## Worked problem: confinement threshold shift of a tungsten-doped In₂O₃ channel

### Statement

A transistor has a channel of thickness $t=$ 2.5 nm at $T=$ 300 K. The channel is a model of tungsten-doped In₂O₃ with one isotropic, spin-degenerate conduction valley,

$$E(1+\alpha E)=\frac{\hbar^2k^2}{2m},$$

where $E$ is measured upward from the bulk band edge. The assumed parameters are $m=$ 0.2 $m_e$, with $m_e$ the free-electron mass, and $\alpha=$ 0.5 eV$^{-1}$. The results below are those of this model.

The film has hard walls and a uniform internal potential. Threshold is the gate voltage at which the electron sheet density reaches $n_T=$ 10¹⁰ cm$^{-2}$. The confinement shift $\Delta V_T$ is the threshold of the film with quantized subbands minus the threshold of the same film when its electrons are counted with the bulk density of states times $t$. The gate stack and the fixed charge, including that of the dopants, are the same in both counts.

Find the lowest subband energy $E_1$ and $\Delta V_T$.

### Solution

**1. Subband energy.** With constant $m$ and $\alpha$, the envelope function obeys

$$-\frac{\hbar^2}{2m}\nabla^2\psi=E(1+\alpha E)\psi,\qquad \psi=0\ \text{at both walls}.$$

The lowest solution varies as $\sin(\pi z/t)$ across the film. At zero in-plane wave number it gives

$$E_1(1+\alpha E_1)=E_p,\qquad E_p=\frac{\pi^2\hbar^2}{2mt^2}.$$

The positive root is

$$E_1=\frac{\sqrt{1+2\alpha\hbar^2\pi^2/(mt^2)}-1}{2\alpha}.$$

Here $E_p=$ 0.301 eV, and the dimensionless product $4\alpha E_p$ is 0.602. Hence $E_1=$ 0.266 eV. Nonparabolicity lowers the subband by 35.3 meV from the parabolic value $E_p$.

**2. From gate voltage to Fermi level.** Let $E_F$ be the channel Fermi level measured from the bulk band edge, and let $q>0$ be the elementary charge. The gate voltage is $E_F/q$ plus the voltage across the gate dielectric plus a constant set by the band alignment. Equal electron density and equal fixed charge give equal dielectric voltage, so

$$q\,\Delta V_T=E_F^{\text{film}}-E_F^{\text{bulk}}\quad\text{at } n=n_T .$$

**3. Density in the lowest subband.** For in-plane wave number $k_\parallel$, the band relation gives $k_\parallel\,dk_\parallel=(m/\hbar^2)(1+2\alpha E)\,dE$. With Boltzmann occupation and two spins,

$$n=\frac{m}{\pi\hbar^2}\int_{E_1}^{\infty}(1+2\alpha E)\,e^{(E_F-E)/k_BT}\,dE=N_1e^{(E_F-E_1)/k_BT},$$

$$N_1=\frac{mk_BT}{\pi\hbar^2}\left(1+2\alpha E_1+2\alpha k_BT\right).$$

With $k_BT=$ 25.9 meV, this is $N_1=$ 2.79 × 10¹² cm$^{-2}$. The second subband, found by replacing $\pi/t$ with $2\pi/t$, would hold 2.6 × 10⁻¹⁰ times the population of the first. The lowest subband alone is counted here.

**4. Density with bulk states.** The same occupation gives $n=tN_be^{E_F/k_BT}$, where integration by parts yields

$$N_b=\frac{1}{\pi^2}\int_0^\infty k^2e^{-E/k_BT}\,dk=\frac{1}{3\pi^2k_BT}\int_0^\infty k^3e^{-E/k_BT}\,dE .$$

Set $w=1+2\alpha E$ and $\zeta=1/(2\alpha k_BT)$. Then $k^2=m(w^2-1)/(2\alpha\hbar^2)$. The modified Bessel function has the representation

$$K_2(\zeta)=\frac{\zeta^2}{3}\int_1^\infty(w^2-1)^{3/2}e^{-\zeta w}\,dw,$$

so that

$$N_b=\frac{1}{\pi^2}\left(\frac{m}{2\alpha\hbar^2}\right)^{3/2}\frac{e^{\zeta}K_2(\zeta)}{\zeta}.$$

With $\zeta=$ 38.7, the result is $N_b=$ 2.35 × 10¹⁸ cm$^{-3}$ and $tN_b=$ 5.89 × 10¹¹ cm$^{-2}$.

**5. Threshold shift.** Solving both density relations for $E_F$ at $n=n_T$ and subtracting gives

$$\boxed{\Delta V_T=\frac{E_1}{q}-\frac{k_BT}{q}\ln\frac{N_1}{tN_b}}$$

The density $n_T$ cancels. The shift equals $E_1/q$ when $N_1=tN_b$. In this film $N_1/(tN_b)=$ 4.74, so the subband needs a lower Fermi level relative to its own edge than the bulk count needs relative to the bulk edge. The two terms are

- band-edge term: $E_1/q=$ 0.266 V;
- density-of-states term: $-(k_BT/q)\ln[N_1/(tN_b)]=$ −0.0402 V.

Their sum is $\Delta V_T=$ **0.225 V**.

The threshold shift $\Delta V_T$ lies below the band-edge term $E_1/q$ at every channel thickness plotted, with $T=$ 300 K, $m=$ 0.2 $m_e$ and $\alpha=$ 0.5 eV$^{-1}$ held fixed. Both fall steeply as the film thickens, and the gap between them, which is the density-of-states term, narrows. The vertical line marks the film of this problem.

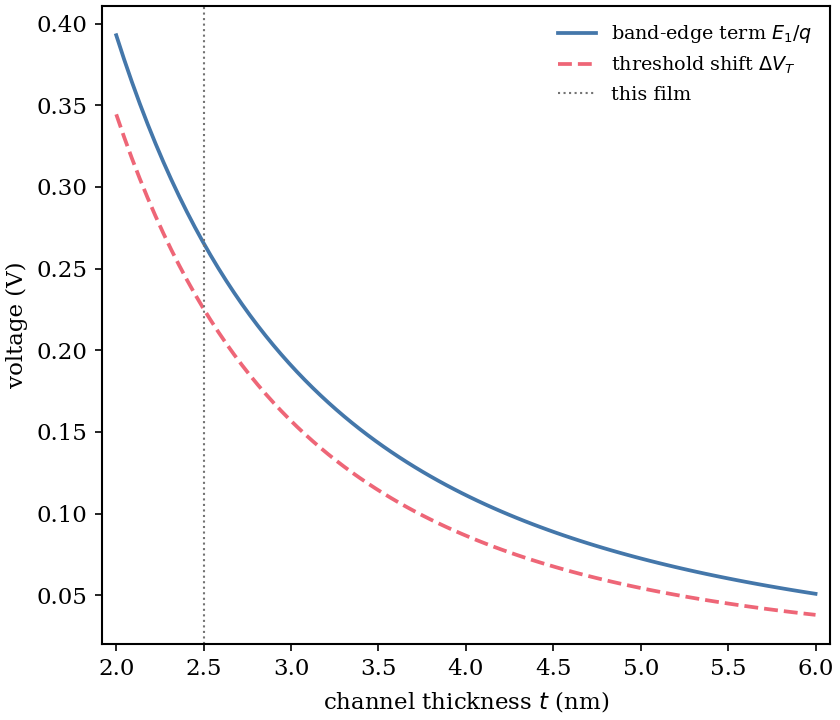

**6. Check of the occupation.** The Fermi levels are $E_F^{\text{film}}=$ 0.120 eV and $E_F^{\text{bulk}}=$ −0.105 eV. For the bulk count, $E_F<0$ allows the expansion

$$\frac{1}{e^{(E-E_F)/k_BT}+1}=\sum_{j=1}^{\infty}(-1)^{j+1}e^{j(E_F-E)/k_BT}.$$

Each term integrates as in step 4 with $\zeta$ replaced by $j\zeta$, and the first three terms are kept. Fermi–Dirac occupation at these levels gives densities below $n_T$ by 0.18 percent for the lowest subband and 0.58 percent for the bulk count. Both deviations are under one percent, which supports the Boltzmann form at this threshold density.